\section*{Recovering a static nonlinearity from its AM-AM curve}

An AM-AM curve gives the fundamental amplitude at an amplifier's output as a function of the input amplitude. Each point on it averages the transfer characteristic over a whole cycle, so the curve is not the transfer characteristic itself. For an odd static transfer, this averaging can be inverted in closed form. The derivation below ends with the recovery of a cubic transfer from an AM-AM fit.

\subsection*{Premises and conventions}

The input voltage is $x(t)=A\cos\theta$ with $\theta=\omega t$. All amplitudes are peak values. The output voltage is $y(t)=f(x(t))$, under these premises:
\begin{itemize}
\item The transfer is memoryless: $y$ depends on the value of $x$ at the same instant and on nothing else.
\item $f$ is continuous on $[-X,X]$, where $X$ is the largest input amplitude considered.
\item $f$ is odd: $f(-x)=-f(x)$, hence $f(0)=0$.
\end{itemize}
The fundamental part of the output is written $g(A)\cos\theta$. Here $g$ is a signed amplitude: it is positive when the output fundamental is in phase with the input and negative when it is in antiphase. The sign must be known as well as the magnitude, because $f$ and $-f$ produce the same $|g|$.

The result to be proved is
\begin{equation}
f(x)=\frac12\,\frac{d}{dx}\left\{x\int_0^{\pi/2} g(x\cos u)\,du\right\},\qquad 0\le x\le X,
\label{eq:inverse}
\end{equation}
with a one-sided derivative at the ends of the interval. Oddness then gives $f$ for negative $x$.

\subsection*{Step 1: from the transfer to the AM-AM curve}

The Fourier coefficient of $\cos\theta$ in the output is
\begin{equation}
g(A)=\frac1\pi\int_0^{2\pi} f(A\cos\theta)\cos\theta\,d\theta .
\label{eq:fourier}
\end{equation}
The coefficient of $\sin\theta$ vanishes. Its integrand $f(A\cos\theta)\sin\theta$ is odd in $\theta$ and has period $2\pi$, so its integral over a full period is zero. The output fundamental is therefore in phase or in antiphase with the input, and one signed number describes it.

The integrand of \eqref{eq:fourier} is unchanged by $\theta\to-\theta$, because $\cos\theta$ is even. It is also unchanged by $\theta\to\pi-\theta$: this reverses the sign of $\cos\theta$, and oddness reverses the sign of $f$ as well. The four quarter periods thus contribute equally, and
\begin{equation}
g(A)=\frac4\pi\int_0^{\pi/2} f(A\cos\theta)\cos\theta\,d\theta .
\label{eq:forward}
\end{equation}
Since $f$ is continuous on a closed interval, it is bounded and uniformly continuous there. Hence $g$ is continuous on $[0,X]$, and the integral in \eqref{eq:inverse} exists.

The role of the oddness premise can be read from \eqref{eq:fourier}. Suppose a continuous even function $e(x)$ is added to $f$. Under $\theta\to\theta+\pi$ the factor $e(A\cos\theta)$ keeps its value while $\cos\theta$ changes sign. The contributions of two opposite half periods cancel, and $g$ does not change. For a transfer with both parts, the AM-AM curve therefore determines the odd part and carries no information on the even part.

\subsection*{Step 2: the voltage as integration variable}

For $A>0$, substitute $s=A\cos\theta$ in \eqref{eq:forward}. Then
\begin{equation}
\cos\theta=\frac sA,\qquad ds=-A\sin\theta\,d\theta=-\sqrt{A^2-s^2}\,d\theta .
\end{equation}
The limits $\theta=0$ and $\theta=\pi/2$ become $s=A$ and $s=0$. The minus sign restores the ascending order of the limits:
\begin{equation}
g(A)=\frac{4}{\pi A}\int_0^A \frac{s\,f(s)}{\sqrt{A^2-s^2}}\,ds .
\label{eq:abel}
\end{equation}
The reading at amplitude $A$ is thus a weighted integral of $f$ over all voltages from zero to the peak.

Now define the quantity in braces in \eqref{eq:inverse},
\begin{equation}
G(x)=x\int_0^{\pi/2}g(x\cos u)\,du ,
\end{equation}
and substitute $A=x\cos u$ for $x>0$. Here $dA=-\sqrt{x^2-A^2}\,du$, so
\begin{equation}
G(x)=x\int_0^x\frac{g(A)}{\sqrt{x^2-A^2}}\,dA .
\label{eq:G}
\end{equation}

\subsection*{Step 3: exchange of the integrations}

Insert \eqref{eq:abel} into \eqref{eq:G}. The double integral covers the triangle $0<s<A<x$. If the integration over $A$ is done first, $A$ runs from $s$ to $x$ at fixed $s$:
\begin{equation}
G(x)=\frac{4x}{\pi}\int_0^x s\,f(s)\,K(s,x)\,ds,
\label{eq:exchanged}
\end{equation}
\begin{equation}
K(s,x)=\int_s^x\frac{dA}{A\sqrt{(A^2-s^2)(x^2-A^2)}} .
\label{eq:kernel}
\end{equation}
The exchange is allowed by Fubini's theorem if the double integral of the absolute value is finite. That condition is checked as soon as $K$ is known.

\subsection*{Step 4: the inner integral}

To remove both square roots, put
\begin{equation}
A^2=s^2\cos^2\varphi+x^2\sin^2\varphi,\qquad 0\le\varphi\le\frac\pi2 .
\end{equation}
This runs from $A=s$ to $A=x$. The two factors under the root become
\begin{equation}
A^2-s^2=(x^2-s^2)\sin^2\varphi,\qquad x^2-A^2=(x^2-s^2)\cos^2\varphi ,
\end{equation}
and differentiation of $A^2$ gives
\begin{equation}
A\,dA=(x^2-s^2)\sin\varphi\cos\varphi\,d\varphi .
\end{equation}
The root in \eqref{eq:kernel} equals $(x^2-s^2)\sin\varphi\cos\varphi$, which is the same factor. It cancels, and
\begin{equation}
\frac{dA}{A\sqrt{(A^2-s^2)(x^2-A^2)}}=\frac{d\varphi}{A^2}
=\frac{d\varphi}{s^2\cos^2\varphi+x^2\sin^2\varphi}.
\end{equation}
With $t=\tan\varphi$ and $dt=d\varphi/\cos^2\varphi$, the integral is elementary:
\begin{equation}
K(s,x)=\int_0^\infty\frac{dt}{s^2+x^2t^2}
=\frac{1}{sx}\left[\arctan\frac{xt}{s}\right]_0^\infty=\frac{\pi}{2sx}.
\label{eq:K}
\end{equation}

The exchange can now be justified. Let $M$ be the maximum of $|f|$ on $[0,x]$. The kernel is positive, so Tonelli's theorem permits either order for the integral of the absolute value. By \eqref{eq:K} that integral is at most
\begin{equation}
\frac{4x}{\pi}\int_0^x s\,M\,\frac{\pi}{2sx}\,ds=2Mx ,
\end{equation}
which is finite.

\subsection*{Step 5: the inverse}

Insert \eqref{eq:K} into \eqref{eq:exchanged}. The factors $s$, $x$ and $\pi$ cancel:
\begin{equation}
G(x)=\frac{4x}{\pi}\int_0^x s\,f(s)\,\frac{\pi}{2sx}\,ds=2\int_0^x f(s)\,ds .
\label{eq:area}
\end{equation}
The weighted integral $G(x)$ of the AM-AM curve thus equals twice the integral of the transfer characteristic from $0$ to $x$. Both sides vanish at $x=0$, so \eqref{eq:area} holds there too. Since $f$ is continuous, the fundamental theorem of calculus gives $G'(x)=2f(x)$. Division by 2 yields \eqref{eq:inverse}.

Two consequences follow. First, $f$ is unique: two continuous odd transfers with the same signed $g$ on $[0,X]$ have the same $G$, hence the same derivative. Second, the argument $x\cos u$ never exceeds $x$, so $f$ up to a voltage $x$ requires AM-AM data up to the amplitude $x$ and none beyond it.

\subsection*{A form with the derivative inside}

If $g$ is continuously differentiable on $[0,X]$, the derivative may be taken under the integral sign. The product rule gives
\begin{equation}
f(x)=\frac12\int_0^{\pi/2}\Big[g(x\cos u)+x\cos u\;g'(x\cos u)\Big]du .
\end{equation}
The bracket is the derivative of $A\,g(A)$ taken at $A=x\cos u$. With
\begin{equation}
h(A)=\frac{d}{dA}\big[A\,g(A)\big]
\end{equation}
the inverse becomes
\begin{equation}
f(x)=\frac12\int_0^{\pi/2}h(x\cos u)\,du .
\label{eq:inside}
\end{equation}
A smooth fit to the readings can be differentiated first, and one quadrature per voltage then gives the transfer.

\subsection*{Polynomial fits}

Let the fitted curve be a sum of odd powers, $g(A)=\sum g_nA^n$ with $n=1,3,5,\dots$ up to a finite order. Define
\begin{equation}
I_n=\int_0^{\pi/2}\cos^n u\,du .
\end{equation}
For one term, $G(x)=g_nI_nx^{n+1}$, and half its derivative is $\tfrac12(n+1)I_ng_nx^n$. The inverse is linear in $g$, so $f(x)=\sum a_nx^n$ with
\begin{equation}
a_n=\frac{n+1}{2}\,I_n\,g_n .
\label{eq:coeff}
\end{equation}

The proof of \eqref{eq:inverse} started from a transfer that exists. For a fitted polynomial, it remains to show that the $f$ of \eqref{eq:coeff} reproduces the fit. By \eqref{eq:forward}, the term $a_nx^n$ produces the fundamental amplitude
\begin{equation}
\frac4\pi I_{n+1}a_nA^n=\frac{2(n+1)}{\pi}\,I_nI_{n+1}\,g_nA^n .
\label{eq:back}
\end{equation}
Integration by parts gives $(n+1)I_{n+1}=nI_{n-1}$ for $n\ge1$. Multiplication by $I_n$ yields
\begin{equation}
(n+1)I_{n+1}I_n=n\,I_nI_{n-1} .
\end{equation}
The product $(n+1)I_{n+1}I_n$ therefore has the same value for every $n\ge 0$, namely its value at $n=0$, which is $I_1I_0=\pi/2$. The right side of \eqref{eq:back} is then $g_nA^n$, as required. Every odd polynomial fit thus has an odd polynomial transfer behind it.

For a cubic fit, $I_1=1$ and $I_3=\tfrac23I_1=\tfrac23$. Hence
\begin{equation}
a_1=g_1,\qquad a_3=\frac43\,g_3 .
\label{eq:cubic}
\end{equation}
The small-signal gain is read directly from the fit. The cubic coefficient of the transfer is larger in magnitude than that of the fit by the factor $4/3$.

The recovered transfer also predicts the third harmonic. From $\cos^3\theta=\tfrac14(3\cos\theta+\cos3\theta)$, the signed coefficient of $\cos3\theta$ in the output is
\begin{equation}
b_3(A)=\frac{a_3A^3}{4}=\frac{g_3A^3}{3}.
\label{eq:third}
\end{equation}

\subsection*{Numerical illustration: cubic fit of a CMOS amplifier}

Take a model differential CMOS amplifier that satisfies the premises above. Its output fundamental is in phase with the input, so all values of $g$ are positive. The following peak amplitudes are given; $B_k$ is the reading at the input amplitude $A_k$.

\begin{center}
\begin{tabular}{cc}
Input $A_k$ (mV) & Output fundamental $B_k$ (mV)\\ \hline
20 & 159\\
40 & 313\\
60 & 454\\
80 & 578\\
100 & 681
\end{tabular}
\end{center}

\textbf{Fit.} The curve $g(A)=g_1A+g_3A^3$ is fitted with equal weights by minimising
\begin{equation}
Q=\sum_k\left(B_k-g_1A_k-g_3A_k^3\right)^2 .
\end{equation}
Setting the derivatives of $Q$ with respect to $g_1$ and $g_3$ to zero gives
\begin{equation}
g_1S_2+g_3S_4=T_1,\qquad g_1S_4+g_3S_6=T_3,
\end{equation}
where $S_m=\sum_kA_k^m$ and $T_m=\sum_kA_k^mB_k$. The solution is
\begin{equation}
g_1=\frac{S_6T_1-S_4T_3}{S_2S_6-S_4^2},\qquad
g_3=\frac{S_2T_3-S_4T_1}{S_2S_6-S_4^2}.
\end{equation}
The denominator is positive by the Cauchy--Schwarz inequality, because the columns $A_k$ and $A_k^3$ are not proportional. With all voltages in volts, the readings give
\begin{equation}
g_1=7.997,\qquad g_3=-119.0\ \mathrm{V^{-2}} .
\end{equation}
The root-mean-square residual, $\sqrt{Q/5}$, is 0.52 mV.

\textbf{Transfer.} Equation \eqref{eq:cubic} converts the fit into
\begin{equation}
f(x)=a_1x+a_3x^3,\qquad a_1=7.997,\qquad a_3=-158.7\ \mathrm{V^{-2}},
\end{equation}
for $|x|\le 100$ mV, the range covered by the fit. Since $a_3$ is negative, the slope $a_1+3a_3x^2$ is smallest at the ends of this range. Its value there is 3.24, which is positive, so the recovered transfer rises throughout the range.

\textbf{Comparison at full drive.} At an instantaneous input of 100 mV, the transfer gives an output of 641 mV. The fitted fundamental amplitude for a sinusoid of the same peak value is 681 mV. Reading the AM-AM curve as if it were the transfer would thus overstate the instantaneous output by 39.7 mV.

At what input does the difference between the AM-AM curve and the transfer begin to matter? The figure shows the readings, the fit $g(A)$ and the recovered transfer $f(x)$ on common axes, with $g_1=7.997$ and $g_3=-119.0\ \mathrm{V^{-2}}$ held fixed. The two curves nearly coincide at small inputs; in the upper half of the range the transfer falls visibly below the fit, and the gap is widest at full drive.

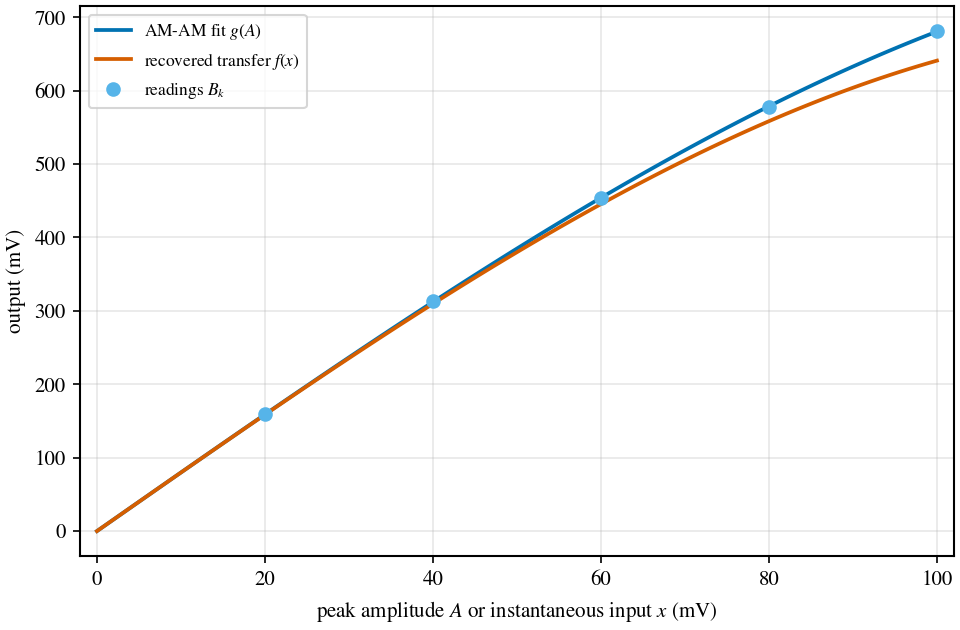

\textbf{Third harmonic.} For the same sinusoid, \eqref{eq:third} gives $b_3=-39.7$ mV. Its magnitude relative to the fundamental is
\begin{equation}
20\log_{10}\frac{|b_3|}{g}=-24.7\ \mathrm{dB}.
\end{equation}
With the cubic form assumed, the fit to the AM-AM readings thus gives an estimate of the odd transfer and, through it, of the third harmonic.